# Extrapolation error from two pairs of dots

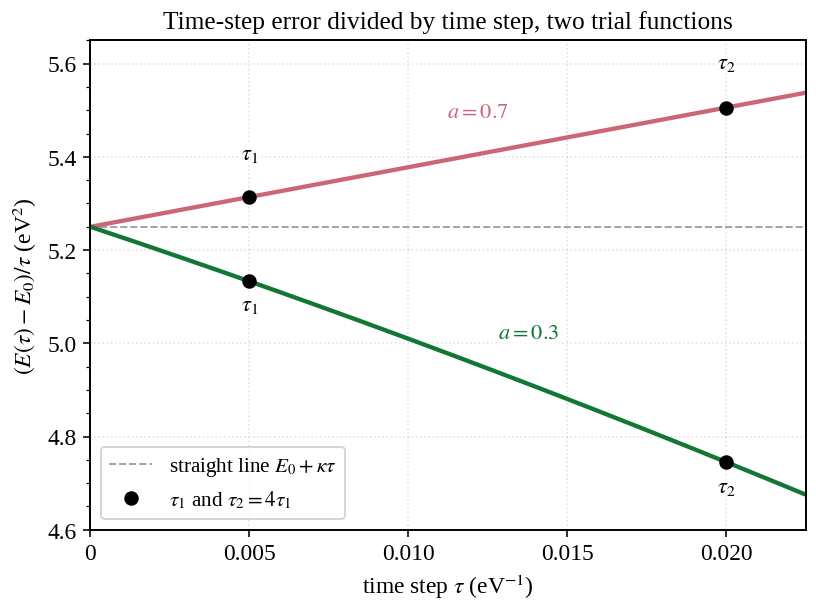

An electron in a one-dimensional harmonic well, with $\hbar\omega = 10$ eV, is treated by diffusion Monte Carlo without an accept/reject step. The trial function is $\exp(-ay^2/2)$, with $y$ in oscillator lengths; $a=1$ would be exact. The curves follow from the exact mean energy $E(\tau)$ for an unlimited number of walkers, so they carry no statistical noise. The true ground-state energy is $E_0$.

For each trial function, a straight line is drawn through the two energies $E(\tau_1)$ and $E(\tau_2)$ and continued to $\tau=0$, where it gives the estimate $\hat E_0$. What is the error $\hat E_0-E_0$?

| | $a=0.7$ | $a=0.3$ |
|---|---|---|
| **A** | $+27$ meV | $+26$ meV |
| **B** | $0$ | $0$ |
| **C** | $+1.3$ meV | $-2.6$ meV |
| **D** | $-1.3$ meV | $+2.6$ meV |

## Answer: D

Call the plotted quantity $r=(E-E_0)/\tau$. With $\tau_2=4\tau_1$, the line meets $\tau=0$ at $\hat E_0=(4E_1-E_2)/3$, where $E_i=E(\tau_i)$. Inserting $E_i=E_0+\tau_i r_i$ gives

$$\hat E_0-E_0=\frac{\tau_2}{3}\,(r_1-r_2).$$

The extrapolation error is therefore the vertical distance between two dots on the same curve, multiplied by $\tau_2/3$. On the red curve the dots rise by about $0.19\ \mathrm{eV}^2$, so the error is $-0.02\times0.19/3\ \mathrm{eV}\approx-1.3$ meV. On the green curve, the direction and size of the step between the dots give the other entry.

The heights of the dots tell a different story. Height times $\tau$ is the error of a single run, and at both time steps the green dot is the lower one. The trial function with the smaller error in each run thus has the larger error after extrapolation, because a height shared by both dots cancels and only their difference survives.

## Why the others fail

**A** gives the errors of the single runs at $\tau_1$, the height of each left-hand dot times $0.005\ \mathrm{eV}^{-1}$. Extrapolation removes most of this.

**B** misreads the point where the curves meet. Their common value at $\tau\to0$ is the initial slope of $E(\tau)$, not an extrapolated energy. The error would vanish only if the two dots on a curve were level.

**C** has the right sizes with the signs reversed. A rising red curve means that $E(\tau)$ bends upwards, and a chord through two points of such a curve, continued back to $\tau=0$, passes below the true value. For green the bend and the sign are opposite.